\section*{Shot noise of one donor level: two routes to the Fano factor}

\subsection*{The level, the window and the conventions}

A model donor in a silicon transistor sits between a left reservoir (source) and a right reservoir (drain). A magnetic field of 10\,T splits its ground state by spin. With an assumed $g$ factor of 2 the splitting is $g\mu_B B=$ 1.16\,meV.

The lower spin state, at energy $E_0$, lies midway between the chemical potentials $\mu_L>\mu_R$, which a bias of 0.8\,mV holds apart. At 0.1\,K each chemical potential is 46.4 $k_BT$ away from $E_0$, and the upper spin state lies 87.9 $k_BT$ above $\mu_L$. Adding a second electron is assumed to cost enough energy to put that transition far above $\mu_L$ too. One non-degenerate level is left, and it is either empty or filled once.

\textbf{Predict.} In which directions can electrons cross the two barriers?

\textbf{Answer.} At $E_0$ the fraction of left states that are empty is 6.9 × 10⁻²¹, and by symmetry the fraction of right states that are filled is the same. Set both to zero: electrons enter from the left and leave to the right.

Let $\Gamma_L$ be the rate of entry when the level is empty, $\Gamma_R$ the rate of exit when it is filled, and $\Gamma=\Gamma_L+\Gamma_R$. Both rates are positive. With $e>0$ and $I$ the magnitude of the mean current, the zero-frequency noise is defined as
\begin{equation}
S=2\int_{-\infty}^{\infty}\langle \delta I(\tau)\,\delta I(0)\rangle\,d\tau ,\qquad F=\frac{S}{2eI}.
\end{equation}
The result to be derived is
\begin{equation}
F=\frac{\Gamma_L^2+\Gamma_R^2}{(\Gamma_L+\Gamma_R)^2}.
\end{equation}

\subsection*{Route 1: correlations between tunnelling events}

Let $p(t)$ be the probability that the level is filled. Entry needs an empty level and exit a filled one, so
\begin{equation}
\frac{dp}{dt}=\Gamma_L(1-p)-\Gamma_R\,p=\Gamma_L-\Gamma p .
\end{equation}
In the steady state $p=\Gamma_L/\Gamma$, and the current is
\begin{equation}
I=e\,\Gamma_R\,\frac{\Gamma_L}{\Gamma}=\frac{e\,\Gamma_L\Gamma_R}{\Gamma}.
\end{equation}

Now choose where to count. The numbers of electrons that have crossed the two barriers since the start differ by at most one. Their variances therefore grow at the same long-time rate, and that rate fixes $S$. Count at the right barrier, where the current is a train of spikes, each of charge $e$.

\textbf{Predict.} An electron has just left to the right. What is the probability density for another exit immediately afterwards?

\textbf{Answer.} Zero, because the level is empty. Solving the rate equation with $p(0)=0$ gives the refilling
\begin{equation}
p(\tau\,|\,\text{empty})=\frac{\Gamma_L}{\Gamma}\left(1-e^{-\Gamma\tau}\right),\qquad \tau>0 .
\end{equation}
Exits occur at the mean rate $I/e$. Given one exit, the rate of exits a time $\tau$ later is $\Gamma_R\,p(\tau\,|\,\text{empty})$. Two different spikes thus contribute
\begin{equation}
e^2\,\frac{I}{e}\,\Gamma_R\,p(\tau\,|\,\text{empty})=I^2\left(1-e^{-\Gamma\tau}\right)
\end{equation}
to $\langle I(\tau)I(0)\rangle$. Each spike is also correlated with itself, which contributes $e^2(I/e)\,\delta(\tau)=eI\,\delta(\tau)$. The correlation is even in $\tau$, so after subtracting $I^2$,
\begin{equation}
\langle\delta I(\tau)\,\delta I(0)\rangle=eI\,\delta(\tau)-I^2e^{-\Gamma|\tau|}.
\end{equation}

\textbf{Predict.} Will the second term raise or lower the noise relative to $2eI$?

\textbf{Answer.} It lowers it, since the term is negative at every delay. The exponential integrates to $2/\Gamma$ over all $\tau$, hence
\begin{equation}
S=2\left(eI-\frac{2I^2}{\Gamma}\right)=2eI\left(1-\frac{2\Gamma_L\Gamma_R}{\Gamma^2}\right).
\end{equation}
Since $\Gamma^2-2\Gamma_L\Gamma_R=\Gamma_L^2+\Gamma_R^2$, the bracket is the stated $F$.

\subsection*{Route 2: coherent scattering through the level}

Start again, without a rate equation for the occupation. Let $a(t)$ be the amplitude on the level, and let $s(t)$ be the wave arriving from the left, normalised so that $|s|^2$ is the incoming particle flux. Each lead has one channel with energy-independent coupling:
\begin{equation}
\frac{da}{dt}=-\left(\frac{iE_0}{\hbar}+\frac{\Gamma}{2}\right)a+\sqrt{\Gamma_L}\,s .
\end{equation}
The outgoing waves are $\sqrt{\Gamma_R}\,a$ on the right and $\sqrt{\Gamma_L}\,a-s$ on the left. With $s=0$, $|a|^2$ decays at the rate $\Gamma_L+\Gamma_R$, so the two constants have the same meaning as escape rates through the two barriers.

For an incoming wave of energy $E$, both $a$ and $s$ vary as $e^{-iEt/\hbar}$, and
\begin{equation}
a=\frac{\sqrt{\Gamma_L}\,s}{\Gamma/2-i(E-E_0)/\hbar}.
\end{equation}
The transmission probability is the outgoing flux on the right divided by the incoming flux:
\begin{equation}
T(E)=\frac{\Gamma_L\Gamma_R}{(E-E_0)^2/\hbar^2+\Gamma^2/4}=\frac{T_0}{1+x^2},
\end{equation}
with $x=2(E-E_0)/(\hbar\Gamma)$ and $T_0=4\Gamma_L\Gamma_R/\Gamma^2$.

For non-interacting electrons scattered elastically at zero temperature, the Landauer formula gives the current and the Khlus--Lesovik formula the noise:
\begin{equation}
I=\frac{e}{h}\int_{\mu_R}^{\mu_L}T\,dE,\qquad
S=\frac{2e^2}{h}\int_{\mu_R}^{\mu_L}T(1-T)\,dE .
\end{equation}
The factor $T(1-T)$ is the variance of a single choice between transmission and reflection.

\textbf{Predict.} For equal barriers $T_0=1$, so $1-T$ vanishes at $E=E_0$. Does the noise vanish as well?

\textbf{Answer.} No. The current is carried by the whole resonance, and on its flanks $T$ lies between 0 and 1. To add up the flanks, let both chemical potentials recede from $E_0$ by many widths $\hbar\Gamma$, so that the limits on $x$ become infinite. The integrals needed are
\begin{equation}
\int_{-\infty}^{\infty}\frac{dx}{1+x^2}=\pi,\qquad
\int_{-\infty}^{\infty}\frac{dx}{(1+x^2)^2}=\frac{\pi}{2}.
\end{equation}
With $dE=(\hbar\Gamma/2)\,dx$ the current is
\begin{equation}
I=\frac{e}{h}\,\frac{\hbar\Gamma}{2}\,\pi T_0=\frac{e\Gamma T_0}{4}=\frac{e\,\Gamma_L\Gamma_R}{\Gamma},
\end{equation}
and the Fano factor is
\begin{equation}
F=1-\frac{\int T^2\,dE}{\int T\,dE}=1-\frac{T_0}{2}=1-\frac{2\Gamma_L\Gamma_R}{\Gamma^2}
=\frac{\Gamma_L^2+\Gamma_R^2}{(\Gamma_L+\Gamma_R)^2}.
\end{equation}

\subsection*{What each route assumes}

Both routes assume one non-degenerate level, well inside the bias window, with a filled reservoir on the left and an empty one on the right. They differ in the rest.

\begin{itemize}
\item \textbf{Route 1} assumes that tunnelling has no memory: the rates are constant and depend on the present occupation alone. It uses no phase relation between successive events. Repulsion between electrons is allowed, since it enters through the restriction to the occupations 0 and 1.
\item \textbf{Route 2} assumes phase-coherent, elastic motion of non-interacting electrons in a single spin channel, with energy-independent coupling and reservoirs at zero temperature. It uses no rate equation for the occupation.
\end{itemize}

\textbf{Predict.} Can a value of $F$ in this wide-window limit show which of the two descriptions applies?

\textbf{Answer.} No. Both give the same $I$ and the same $F$ for the same pair of rates.

\subsection*{Range of the result and a model value}

Rewrite the result as
\begin{equation}
F=\frac12+\frac{(\Gamma_L-\Gamma_R)^2}{2(\Gamma_L+\Gamma_R)^2}.
\end{equation}
For positive rates the last term is at least zero and less than $1/2$, so $1/2\le F<1$. The minimum belongs to equal rates. $F$ tends to 1 when the ratio of the smaller rate to the larger tends to zero.

Compared with the value $F=1$, at which $S=2eI$, the noise of the level is suppressed most when the two rates are equal. The plot shows $F$ in the wide-window limit against $\Gamma_L/\Gamma_R$, the only parameter on which it depends. On the logarithmic axis the curve rises symmetrically from its minimum of 1/2 towards 1, so it does not matter which barrier has the smaller rate.

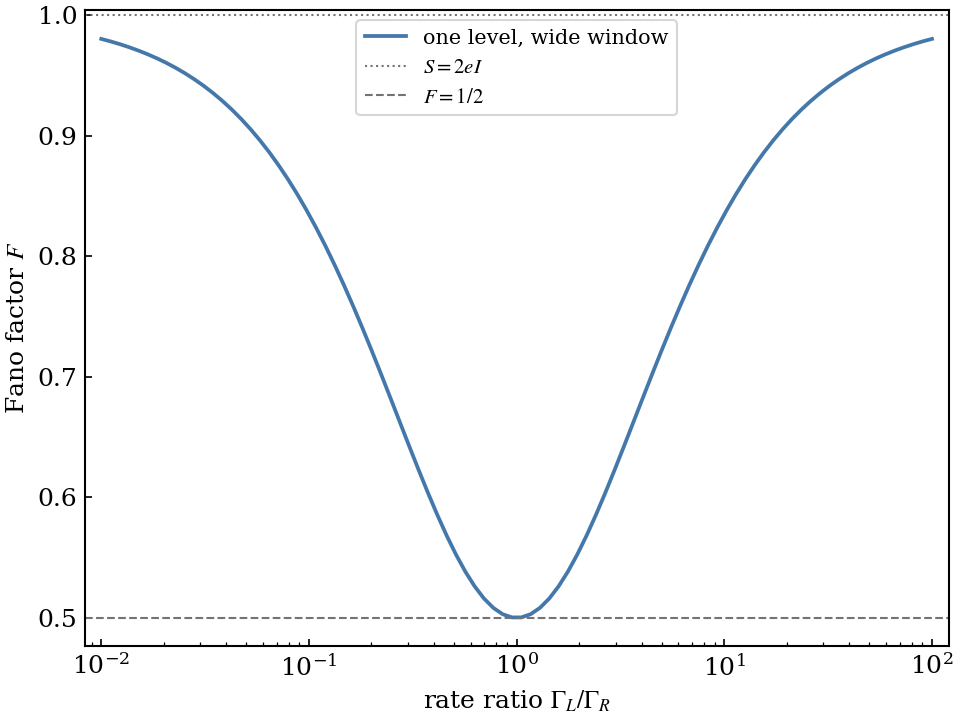

Take assumed rates $\Gamma_L=$ 0.2\,ns$^{-1}$ and $\Gamma_R=$ 0.5\,ns$^{-1}$. The model then gives $I=$ 22.9\,pA, $F=$ 0.592 and $S=$ 4.34 × 10⁻³⁰\,A$^2$\,s.

\textbf{Predict.} Route 2 took an infinite window. Does a finite one raise or lower $F$?

\textbf{Answer.} For a window centred on $E_0$ the limits are $x=\pm X$ with $X=eV/(\hbar\Gamma)$, where $V$ is the bias. At zero temperature the same integrals give
\begin{equation}
F(X)=1-\frac{T_0}{2}\left[1+\frac{X}{(1+X^2)\arctan X}\right].
\end{equation}
The added term is positive, so $F$ is lowered: cutting off the flanks removes energies at which $1-T$ is largest. For the model $X=$ 1740, and the reduction is 1.5 × 10⁻⁴.

\textbf{Predict.} Can $I$ and $F$ together reveal both rates?

\textbf{Answer.} They reveal the pair, but not which rate belongs to which barrier. Combining the expressions for $I$ and $F$ yields
\begin{equation}
\Gamma_L+\Gamma_R=\frac{2I}{e(1-F)},\qquad
\Gamma_L\Gamma_R=\frac{I}{e}\,(\Gamma_L+\Gamma_R).
\end{equation}
The sum and the product fix the two rates as the roots of a quadratic equation. Exchanging $\Gamma_L$ and $\Gamma_R$ changes neither $I$ nor $F$.